# Minimum equivalent oxide thickness with a mandatory interlayer

## Statement

A planar gate stack consists of an interlayer (index $I$) on the semiconductor and a high-permittivity layer (index $H$) under the gate. The layers have thicknesses $t_i$ and relative permittivities $k_i$. Three premises define the problem.

1. The layers are uniform capacitors in series. The equivalent oxide thickness (EOT) $E$ is the thickness of a reference dielectric with the same capacitance per area, $E=k_0(t_I/k_I+t_H/k_H)$. By convention $k_0$ = 3.9.
2. Leakage is electron tunnelling at a single energy and normal incidence, in the WKB form $J=J_0\exp(-2S)$. Here $S$ is the integral of the decay constant across the stack, and $J_0$ is independent of the thicknesses. The barriers are flat, with heights $\Phi_i$ above the electron energy and parabolic-band masses $m_i$. Hence $S=q_It_I+q_Ht_H$ with $q_i=\sqrt{2m_i\Phi_i}/\hbar$.
3. The leakage may not exceed a ceiling $J_{\max}<J_0$. This requires $S\ge L$, where $L=\tfrac12\ln(J_0/J_{\max})$ is the required attenuation.

**Minimum thickness.** For a given interlayer with $q_It_I<L$,

$$E_{\min}=k_0\left[\frac{t_I}{k_I}+\frac{L-q_It_I}{k_Hq_H}\right].\tag{1}$$

For $q_It_I\ge L$ the minimum is the interlayer's own EOT, $E_0=k_0t_I/k_I$.

**Criterion.** In the range of Eq. (1), thinning the interlayer lowers $E_{\min}$ if and only if

$$k_Hq_H>k_Iq_I.\tag{2}$$

The product $kq$ is therefore the figure of merit of a layer.

**Mandatory interlayer.** Let $t_I\ge t_{\rm m}$ be imposed, with $q_It_{\rm m}<L$. If inequality (2) holds, the best stack has $t_I=t_{\rm m}$. If it is reversed, the best stack is the interlayer alone, of thickness $L/q_I$.

## Proof

At fixed $t_I$, the EOT increases with $t_H$, so the minimum lies at the smallest admissible $t_H$. The conditions $S\ge L$ and $t_H\ge0$ give

$$t_H=\max\left(0,\ \frac{L-q_It_I}{q_H}\right).$$

Substitution into the definition of $E$ gives Eq. (1) for $q_It_I<L$ and $E_0$ otherwise. Equation (1) is linear in $t_I$, with slope

$$\frac{dE_{\min}}{dt_I}=\frac{k_0}{k_I}\left(1-\frac{k_Iq_I}{k_Hq_H}\right).\tag{3}$$

The first term is the EOT of the added interlayer. The second is the EOT of the high-permittivity material that it replaces at equal attenuation. The slope is positive if and only if inequality (2) holds.

A linear function on the interval $t_{\rm m}\le t_I\le L/q_I$ takes its minimum at the lower end for positive slope and at the upper end for negative slope. Beyond $L/q_I$ the minimum is $E_0$, which increases with $t_I$. This proves the statement on the mandatory interlayer. For equal figures of merit, all thicknesses in the interval give the same EOT.

## Dimensional analysis

Besides the convention $k_0$, Eq. (1) contains six parameters: $t_I$, $k_I$, $k_H$, $q_I$, $q_H$ and $L$. Two scaling properties reduce them to one length and two pure numbers.

First, the replacement $t_i\to\lambda t_i$, $k_i\to\lambda k_i$, $q_i\to q_i/\lambda$ in either layer leaves $E$ and $S$ unchanged. A layer thus enters through its attenuation $q_it_i$ and its figure of merit $k_iq_i$, an inverse length. Second, multiplying $L$ and both thicknesses by a common factor multiplies $E$ by that factor. The natural lengths are therefore the EOTs at which each material alone meets the ceiling,

$$E_H=\frac{k_0L}{k_Hq_H},\qquad E_I=\frac{k_0L}{k_Iq_I}.$$

The two pure numbers are

$$x=\frac{q_It_I}{L},\qquad r=\frac{k_Hq_H}{k_Iq_I}=\frac{E_I}{E_H}.$$

Here $x$ is the fraction of the required attenuation supplied by the interlayer, and $r$ is the ratio of merits. For $x\le1$, Eq. (1) becomes

$$E_{\min}=(1-x)E_H+xE_I,\qquad y\equiv\frac{E_{\min}}{E_H}=1+x(r-1).\tag{4}$$

The interlayer contributes $E_0=xrE_H$, a share $w=xr/y$ of the total. The ratio of its contribution to that of the high-permittivity layer is $\rho=xr/(1-x)$, so that

$$E_{\min}=(1-x)E_H\,(1+\rho)=E_0\left(1+\frac1\rho\right).\tag{5}$$

Both forms are identities for $0<x<1$. The first displays the limit $\rho\ll1$ with its whole correction, and the second does so for $\rho\gg1$.

Three lines divide the $(x,r)$ plane:

- At $r=1$ the effect of thinning the interlayer changes sign.
- At $x(1+r)=1$, where $\rho=1$, the two layers contribute equally to the EOT.
- At $x=1$ the high-permittivity layer vanishes.

## Regimes of the parameters

### Interlayer thickness

For $t_I\to0$ the minimum tends to $E_H$, with relative correction $(r-1)x$ by Eq. (4). The interlayer takes the larger share of the EOT above

$$t_\times=\frac{L}{q_I(1+r)}.$$

At $t_I=L/q_I$ the curve has a kink, where the slope rises from $(k_0/k_I)(1-1/r)$ to $k_0/k_I$. For thicker interlayers the ceiling no longer binds, and the leakage is $J=J_{\max}\exp[-2L(x-1)]$.

For $r>1$, Eq. (4) also limits the interlayer allowed by a target $E_T$ between $E_H$ and $E_I$:

$$t_I\le\frac{L}{q_I}\,\frac{E_T-E_H}{E_I-E_H}.\tag{6}$$

A target below $E_H$ cannot be met with any interlayer thickness.

### Permittivity and barrier of the upper layer

The quantities $k_H$, $m_H$ and $\Phi_H$ enter through the combination $k_H\sqrt{m_H\Phi_H}$. When it is large, $E_{\min}$ approaches the floor $E_0$, with relative correction $1/\rho=(1-x)/(xr)$. The crossover lies at $r=(1-x)/x$. Beyond it, no further improvement of the upper layer can halve the EOT, since $E_0$ already exceeds half of the total.

When the combination is small, $E_{\min}$ at fixed $t_I$ grows as $(1-x)E_I/r$, with relative correction $\rho$. If $t_I$ is free to increase, this growth stops at $r=1$, below which the pure interlayer gives $E_I$.

### Permittivity and barrier of the interlayer

Equation (4) can be written $E_{\min}=E_0+E_H-xE_H$, and $q_I$ enters through $x$ alone. As $q_I\to0$, the interlayer adds its full EOT to $E_H$, and $-xE_H$ is the correction linear in $q_I$. For $q_I\ge L/t_I$ the minimum stays at $E_0$.

For large $k_I$ the minimum tends to $(1-x)E_H$, with relative correction $\rho\propto1/k_I$. For small $k_I$ it follows $E_0\propto1/k_I$, with relative correction $1/\rho$. The criterion reverses at $k_I=k_Hq_H/q_I$.

### Required attenuation

For $L\le q_It_I$ the minimum is $E_0$, independent of the ceiling. For larger $L$,

$$E_{\min}=E_H\left[1+\frac{(r-1)q_It_I}{L}\right],$$

so the relative effect of the interlayer decays as $1/L$. The two layers contribute equally at $L=(1+r)q_It_I$.

Lowering $J_{\max}$ by a factor of ten adds $\tfrac12\ln10$ to $L$. Within the range of Eq. (1), each decade therefore costs

$$\Delta E=\frac{k_0\ln10}{2k_Hq_H},\tag{7}$$

whatever the interlayer. Raising $J_0$ by a factor of ten has the same cost.

### Scaling exponents

The local exponent of a parameter $p$ is $\partial\ln E_{\min}/\partial\ln p$, with the other five held fixed. Differentiating Eq. (1) gives the second column below. The other columns follow from $1/y=1-x(r-1)+O(x^2)$ and $1/y=1/(xr)+O(r^{-2})$.

| Parameter | Exponent | $x\to0$ | $r\to\infty$ |
|---|---|---|---|
| $t_I$ | $1-1/y$ | $x(r-1)$ | $1-1/(xr)$ |
| $k_I$ | $-w$ | $-xr$ | $-1+(1-x)/(xr)$ |
| $k_H$ or $q_H$ | $-(1-w)$ | $-1+xr$ | $-(1-x)/(xr)$ |
| $q_I$ | $-x/y$ | $-x$ | $-1/r$ |
| $L$ | $1/y$ | $1-x(r-1)$ | $1/(xr)$ |

The exponent of a mass or a barrier height is half that of the corresponding $q_i$. The two permittivity exponents sum to $-1$. The exponent of $t_I$ minus those of $q_I$ and $q_H$ equals $1$, as required for a length.

## Finite oxide voltage

**Statement.** A small voltage $V$ across the oxides raises $E_{\min}$ by a term linear in $V$. Above $V_c=\Phi_H/e$, with $e$ the elementary charge, $E_{\min}$ is proportional to $V$. Criterion (2) keeps its form for small changes of $t_I$ if both decay constants are evaluated at the boundary between the layers.

**Premises.** Tilted barriers now replace the flat ones. The gate is positive, and electrons enter from the semiconductor. The layers and their common boundary carry no charge. The $\Phi_i$ and $q_i$ denote zero-voltage values, and $J_0$ is independent of $V$. Take $\Phi_H\le\Phi_I$ and $x<1$, and write $\beta_i=eV/\Phi_i$.

**Attenuation.** The electric displacement is continuous, so the fraction $s$ of the voltage dropped up to depth $z$ grows as $ds=k_0\,dz/(k_iE)$. The interlayer ends at $s=w=E_0/E$, and the barrier in layer $i$ is $\Phi_i(1-\beta_is)$. For $V\le V_c$,

$$S=\frac{E}{k_0}\left[k_Iq_I\int_0^w\sqrt{1-\beta_Is}\,ds+k_Hq_H\int_w^1\sqrt{1-\beta_Hs}\,ds\right].\tag{8}$$

Each integrand has the antiderivative $-2(1-\beta_is)^{3/2}/(3\beta_i)$. Increasing $t_H$ at fixed $t_I$ and $V$ lowers the field, raises the barrier at each depth and lengthens the path. Thus $S$ increases with $E$, and $E_{\min}(V)$ is the single root of $S=L$.

**Small voltage.** Put $y=E/E_H$ and use $\sqrt{1-\beta s}=1-\beta s/2+O(\beta^2)$. Since $yw=xr$, Eq. (8) becomes

$$\frac SL=x+(y-xr)-\frac14\left[\beta_Ixw+\beta_H(y-xr)(1+w)\right]+O(V^2).$$

Set $S=L$ and insert the zero-voltage values $y-xr=1-x$ and $w=w_0$ in the bracket. The result is

$$E_{\min}(V)=E_{\min}(0)+\frac{E_H}{4}\left[\beta_Ixw_0+\beta_H(1-x)(1+w_0)\right]+O(V^2).\tag{9}$$

**Large voltage.** For $V>V_c$ the barrier ends inside the upper layer, and the last limit in Eq. (8) becomes $1/\beta_H$. Change the variable to $u=sV$. The prefactor becomes $E/(k_0V)$, and the limits become $0$, $E_0V/E$ and $\Phi_H/e$. Then $S$ depends on $E$ and $V$ through $E/V$ alone. The condition $S=L$ fixes this ratio at its value for $V_c$:

$$E_{\min}(V)=E_{\min}(V_c)\,\frac{V}{V_c}.\tag{10}$$

**Criterion.** At fixed $E$ and $V$, the thickness $t_I$ enters Eq. (8) through $w$, so

$$\left(\frac{\partial S}{\partial t_I}\right)_E=q_I\left[\sqrt{1-\beta_Iw}-r\sqrt{1-\beta_Hw}\right].$$

Along $S=L$, the slope is $dE_{\min}/dt_I=-(\partial S/\partial t_I)/(\partial S/\partial E)$, and the denominator is positive. The slope is therefore positive if and only if

$$r>r_c=\sqrt{\frac{1-\beta_Iw}{1-\beta_Hw}}=1+\frac{ewV}{2}\left(\frac1{\Phi_H}-\frac1{\Phi_I}\right)+O(V^2).\tag{11}$$

This is inequality (2) with each $q_i$ replaced by its boundary value $q_i\sqrt{1-\beta_iw}$.

## Numbers for a model of ZrO₂ on GeO₂ over germanium

The oxide permittivities, barrier heights and masses below are assumed parameters, with $m_e$ the free-electron mass. All results that follow belong to this model.

| Layer | $k$ (assumed) | $\Phi$ in eV (assumed) | $m/m_e$ (assumed) | $q$ in nm⁻¹ | $kq$ in nm⁻¹ |
|---|---|---|---|---|---|
| Interlayer, for GeO₂ | 6 | 1.5 | 0.4 | 3.97 | 23.8 |
| Upper layer, for ZrO₂ | 25 | 1.2 | 0.3 | 3.07 | 76.8 |

An assumed prefactor $J_0$ of 1 × 10⁷ A/cm² and a ceiling of 0.01 A/cm² give $L$ = 10.4. The mandatory interlayer is 0.5 nm thick.

### Flat barriers

The two pure numbers are $x$ = 0.191 and $r$ = 3.23. Since $x<1$ and $r>1$, the best stack has the thinnest permitted interlayer, under an upper layer of 2.73 nm. Its EOT is **0.750 nm**, between $E_H$ = 0.526 nm and $E_I$ = 1.70 nm. The floor is $E_0$ = 0.325 nm, a share $w_0$ = 0.433 of the total.

The minimum EOT $E_{\min}$ is plotted against $t_I$ for three values of $k_H$, with $k_I$, $q_I$, $q_H$ and $L$ at their model values and the mandatory thickness $t_{\rm m}$ marked. Thinning the interlayer lowers $E_{\min}$ for the model's $k_H$ = 25, leaves it unchanged for $k_H$ = 7.75, where $r=1$, and raises it for $k_H=5$. All three curves join the floor $E_0$ at $t_I=L/q_I$ = 2.61 nm, beyond which the interlayer alone meets the ceiling.

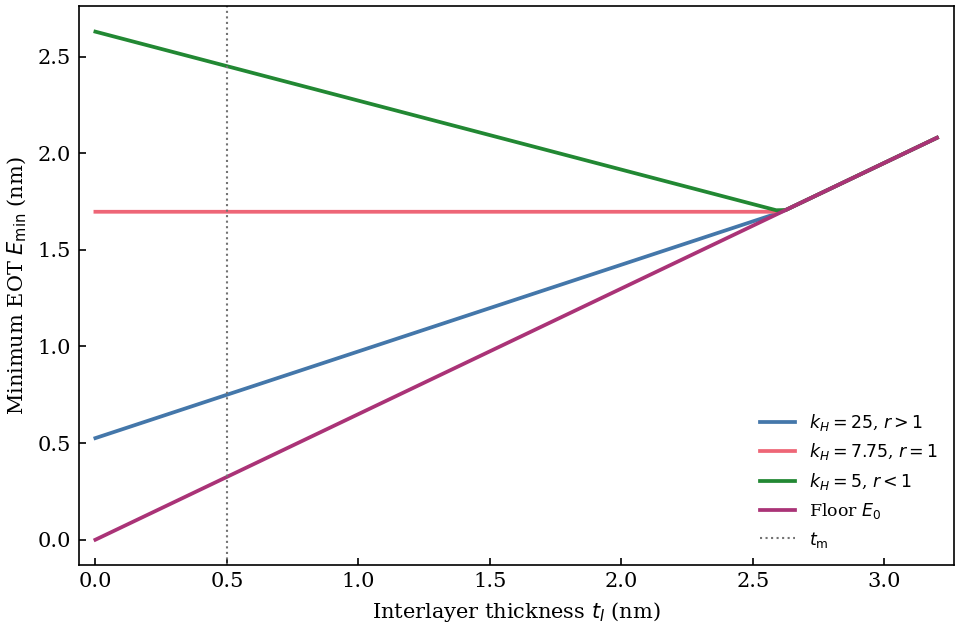

The slope (3) is 0.449, and a decade of leakage costs 0.0584 nm by Eq. (7). The exponents are 0.299 for $t_I$, −0.433 for $k_I$, −0.567 for $k_H$, −0.134 for $q_I$ and 0.701 for $L$.

Varying one parameter at a time locates the crossovers. A dash marks a line that the parameter does not cross.

| Parameter | Model value | $r=1$ | Equal shares | $x=1$ |
|---|---|---|---|---|
| $t_I$ in nm | 0.5 | – | 0.618 | 2.61 |
| $k_H$ | 25 | 7.75 | 32.7 | – |
| $k_I$ | 6 | 19.4 | 4.59 | – |
| $\Phi_H$ in eV | 1.2 | 0.115 | 2.05 | – |
| $J_{\max}$ in A/cm² | 0.01 | – | 0.518 | 1.89 × 10⁵ |

By Eq. (6), a target EOT of 0.6 nm allows an interlayer of at most 0.165 nm, less than the mandatory thickness. With the mandatory interlayer and unchanged $q_H$, the target requires $k_H\ge k_0t_H/(E_T-E_0)$ = 38.7.

### Tilted barriers

| $V$ in V | $E_{\min}$ in nm, Eq. (9) | $E_{\min}$ in nm, root of $S=L$ | $r_c$ |
|---|---|---|---|
| 0.1 | 0.764 | 0.764 | 1.004 |
| 0.5 | 0.817 | 0.834 | 1.019 |
| 1.0 | 0.884 | 0.982 | 1.037 |
| 1.2 ($V_c$) | 0.911 | 1.10 | 1.041 |

At each listed voltage the first-order value lies below the root. Also $r>r_c$ in each row, so thinning the interlayer still helps. At 2 V, above the crossover, Eq. (10) gives 1.83 nm.

### The germanium in series

Let the induced charge in the germanium be a sheet at a fixed, assumed depth $z_c$ of 1 nm, with the barriers unchanged. The static permittivity of germanium is $k_S$ = 16.2 (compiled value, Ioffe Institute). The capacitance per area between gate and sheet is $\varepsilon_0k_0/(E+E_S)$, where $\varepsilon_0$ is the vacuum permittivity and $E_S=k_0z_c/k_S$ = 0.241 nm.

This term is independent of both oxide thicknesses, so it changes neither the best stack nor the criterion. For flat barriers it raises the total equivalent thickness to 0.991 nm, and the floor reached as $k_H\to\infty$ to 0.566 nm.